# Turbulent mass transfer to the outer zone of a large rotating disc

## Setting and premises

I take a metal-coated wafer of radius $R$ as a disc spinning at angular velocity $\omega$ in a still electrolyte, from which it plates a divalent metal ion at the limiting current. The distance from the disc is $y$, the radius is $r$, and $\mathrm{Re}=\omega r^2/\nu$ is the local Reynolds number. I treat the zone where Re exceeds 3 × 10⁵ as turbulent. My premises are:

1. The wall is smooth, the properties are constant, and excess supporting salt removes migration of the plated ion.
2. Across the thin layer where the mean concentration $c$ changes, convection by the mean flow is neglected, so the flux $N$ towards the wall does not depend on $y$.
3. The wall concentration is zero, and the bulk value $c_b$ is reached at the edge $y^+=Y$ of the viscous sublayer.
4. The turbulent boundary layer has 1/7-power velocity profiles and Blasius wall friction. Its thickness follows a single power of $r$, as if the turbulence began at the axis.

The friction velocity is $u_*=\sqrt{\tau_w/\rho}$, with $\tau_w$ the magnitude of the wall shear stress and $\rho$ the density. I use $y^+=yu_*/\nu$, $\mathrm{Sc}=\nu/D$ and the local coefficient $k=N/c_b$.

## Why the eddy diffusivity starts as a cube

In the frame of the disc, all velocity fluctuations vanish at $y=0$. The wall-parallel ones therefore start as $y$. Continuity makes $\partial v'/\partial y$ equal to minus the wall-parallel divergence, which is zero at the wall, so the normal fluctuation $v'$ starts as $y^2$. The fixed wall concentration makes $c'$ start as $y$.

The eddy flux towards the wall is $-\overline{v'c'}=D_t\,dc/dy$. Since $dc/dy$ is finite and nonzero at the wall, a smooth expansion gives $D_t\propto y^3$. If the coefficient of the cubic term vanishes and the next one does not, $D_t\propto y^4$. I carry both cases:

$$\frac{D_t}{\nu}=b_n\,(y^+)^n,\qquad n=3\ \text{or}\ 4,$$

with $b_n$ an assumed constant for $0\le y^+\le Y$.

## Integration across the sublayer

The constant flux is $N=(D+D_t)\,dc/dy$. With $dy=(\nu/u_*)\,dy^+$, integration from the wall to the edge gives

$$\frac{u_*}{k}=\int_0^Y\frac{dy^+}{1/\mathrm{Sc}+b_n(y^+)^n}.$$

I extend the upper limit to infinity. The added tail is smaller than

$$\int_Y^\infty\frac{dy^+}{b_n(y^+)^n}=\frac{Y^{1-n}}{(n-1)b_n},$$

because dropping $1/\mathrm{Sc}$ raises the integrand. The extension therefore lowers $k$ by a fraction below

$$\varepsilon_n=\frac{Y^{1-n}}{(n-1)b_n}\,\frac{k}{u_*},$$

where $k$ is the value found with the infinite limit.

Now I put $x=(b_n\mathrm{Sc})^{1/n}y^+$:

$$\frac{u_*}{k}=\mathrm{Sc}\,(b_n\mathrm{Sc})^{-1/n}J_n,\qquad J_n=\int_0^\infty\frac{dx}{1+x^n}.$$

The substitution $w=x^n/(1+x^n)$ gives $1/(1+x^n)=1-w$ and $dx=\frac1n w^{1/n-1}(1-w)^{-1/n-1}dw$. Hence

$$J_n=\frac1n\int_0^1 w^{1/n-1}(1-w)^{-1/n}dw=\frac1n\Gamma\!\left(\tfrac1n\right)\Gamma\!\left(1-\tfrac1n\right)=\frac{\pi/n}{\sin(\pi/n)}.$$

The last step is Euler's reflection formula. Thus $J_3=2\pi/(3\sqrt3)$ and $J_4=\pi/(2\sqrt2)$, and

$$\boxed{\frac{k}{u_*}=\frac{3\sqrt3}{2\pi}\,b_3^{1/3}\,\mathrm{Sc}^{-2/3}}\qquad(n=3),$$

$$\boxed{\frac{k}{u_*}=\frac{2\sqrt2}{\pi}\,b_4^{1/4}\,\mathrm{Sc}^{-3/4}}\qquad(n=4).$$

## Friction velocity on the disc

I still need $u_*$. In the laboratory frame, with $s=y/\delta$ and $\delta(r)$ the thickness of the velocity layer, I take

$$v_\theta=\omega r(1-s^{1/7}),\qquad v_r=a\,\omega r\,s^{1/7}(1-s),$$

with $a$ a constant to be found. Near the wall, the velocity relative to the disc has magnitude $Vs^{1/7}$ with $V=\omega r\sqrt{1+a^2}$. The Blasius law, with an assumed coefficient $C$, then reads

$$\frac{\tau_w}{\rho}=u_*^2=C\,V^2\,\mathrm{Re}_\delta^{-1/4},\qquad \mathrm{Re}_\delta=\frac{V\delta}{\nu}.$$

The stress lies along the near-wall relative velocity. Its component magnitudes are therefore $\tau_\theta=\tau_w/\sqrt{1+a^2}$ and $\tau_r=a\,\tau_\theta$.

I integrate the steady axisymmetric boundary-layer momentum equations over $0\le y\le\delta$. The outer fluid is at rest, so there is no radial pressure gradient. Both velocity components $v_r$ and $v_\theta$ and the shear stress vanish at $y=\delta$, and the normal velocity vanishes at the wall. What remains is

$$\frac{d}{dr}\!\left(r\int_0^\delta v_r^2\,dy\right)-\int_0^\delta v_\theta^2\,dy=-\frac{r\tau_r}{\rho},$$

$$\frac{d}{dr}\!\left(r^2\int_0^\delta v_rv_\theta\,dy\right)=\frac{r^2\tau_\theta}{\rho}.$$

The signs follow from the wall holding back the outflow and dragging the fluid round. The profile integrals are

$$I_{rr}=\int_0^1 s^{2/7}(1-s)^2ds=\tfrac79-\tfrac78+\tfrac7{23},$$

$$I_{\theta\theta}=\int_0^1(1-s^{1/7})^2ds=1-\tfrac74+\tfrac79=\tfrac1{36},$$

$$I_{r\theta}=\int_0^1 s^{1/7}(1-s)(1-s^{1/7})ds=\tfrac78-\tfrac7{15}-\tfrac79+\tfrac7{16}.$$

With $\delta\propto r^m$, the tangential balance becomes

$$(4+m)\,a\,I_{r\theta}\,\omega^2r\delta=\frac{\tau_\theta}{\rho}=C(1+a^2)^{3/8}(\omega r)^{7/4}\left(\frac{\nu}{\delta}\right)^{1/4}.$$

Equal powers of $r$ require $1+m=\frac74-\frac m4$, so $m=\frac35$. The radial balance then reads

$$\omega^2r\delta\left(I_{\theta\theta}-\tfrac{18}5a^2I_{rr}\right)=\frac{\tau_r}{\rho}=\tfrac{23}5a^2I_{r\theta}\,\omega^2r\delta.$$

Solving it for $a$, and then the tangential balance for $\delta$, I get

$$a^2=\frac{I_{\theta\theta}}{\frac{18}5I_{rr}+\frac{23}5I_{r\theta}},\qquad \frac{\delta}{r}=B\,\mathrm{Re}^{-1/5},\qquad B=\left[\frac{C(1+a^2)^{3/8}}{\frac{23}5aI_{r\theta}}\right]^{4/5}.$$

Since $u_*^2=\sqrt{1+a^2}\,\tau_\theta/\rho$,

$$\frac{u_*}{\omega r}=G\,\mathrm{Re}^{-1/10},\qquad G=\left[\tfrac{23}5\,a\,I_{r\theta}\,B\sqrt{1+a^2}\right]^{1/2}.$$

## Sherwood number

Two choices of length give two Reynolds exponents, and I keep them apart. With the layer thickness as the length,

$$\frac{k\delta}{D}=\frac{k}{u_*}\,\frac{u_*}{V}\,\mathrm{Re}_\delta\,\mathrm{Sc}=\frac{3\sqrt3}{2\pi}\,b_3^{1/3}C^{1/2}\,\mathrm{Re}_\delta^{7/8}\,\mathrm{Sc}^{1/3}.$$

With the radius as the length,

$$\boxed{\mathrm{Sh}=\frac{kr}{D}=\frac{3\sqrt3}{2\pi}\,b_3^{1/3}\,G\,\mathrm{Re}^{9/10}\,\mathrm{Sc}^{1/3}}$$

The two agree because $\mathrm{Re}_\delta\propto\mathrm{Re}^{4/5}$ and $\delta/r\propto\mathrm{Re}^{-1/5}$: the exponent of Re is $\frac45\cdot\frac78+\frac15=\frac9{10}$. For the quartic law, the same steps give $\mathrm{Sh}=(2\sqrt2/\pi)\,b_4^{1/4}G\,\mathrm{Re}^{9/10}\mathrm{Sc}^{1/4}$.

At fixed $\omega$, $k\propto u_*\propto r^{4/5}$ for either law. The limiting current density therefore rises outwards through the turbulent zone.

## Numerical illustration

My model wafer has $R$ = 150 mm and turns at $\omega$ = 50 rad/s. The bulk holds 100 mol/m³ of the divalent ion. I assume $\nu$ = 10⁻⁶ m²/s and $D$ = 10⁻⁹ m²/s, so Sc = 1000. I also assume $C$ = 0.0225, $b_3$ = 4 × 10⁻⁴, $b_4$ = 2 × 10⁻⁴ and $Y$ = 5.

The turbulent zone starts at $r_c=\sqrt{\mathrm{Re}_c\,\nu/\omega}$ = 77.5 mm, where $\mathrm{Re}_c$ is the threshold stated at the start. I evaluate at $r$ = 120 mm, inside that zone, where Re = 7.20 × 10⁵.

The momentum balances give $a$ = 0.162, $B$ = 0.526 and $G$ = 0.164, hence $u_*$ = 0.256 m/s. The results at this radius are:

| Quantity | cubic law | quartic law |
|---|---|---|
| $k/u_*$ | 6.09 × 10⁻⁴ | 6.02 × 10⁻⁴ |
| $k$ (mm/s) | 0.156 | 0.154 |
| Sh | 1.87 × 10⁴ | 1.85 × 10⁴ |
| bound $\varepsilon_n$ | 0.030 | 0.0080 |

For the cubic law, eddy and molecular diffusivity are equal at $y^+=(b_3\mathrm{Sc})^{-1/3}$ = 1.36, inside the sublayer edge $Y$.

The cubic and quartic laws for $k/u_*$ are compared here as Sc varies, with $b_3$ = 4 × 10⁻⁴ and $b_4$ = 2 × 10⁻⁴ held fixed and both results multiplied by $\mathrm{Sc}^{2/3}$, which makes the cubic law level. The quartic curve falls steadily and crosses the cubic one at Sc = 870. The model electrolyte lies close to this crossing, so the two columns of the table nearly agree, but away from it the laws separate.

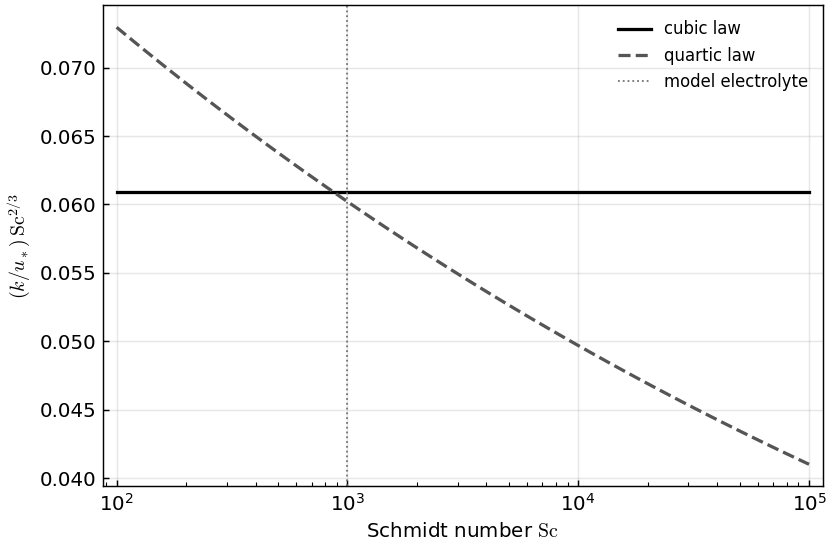

With two electrons per ion and $F$ the Faraday constant, the cubic law gives a limiting current density $i=2Fkc_b$ = 0.301 A/cm². From $r_c$ to the rim, the model's limiting current density grows by the factor $(R/r_c)^{4/5}$ = 1.70.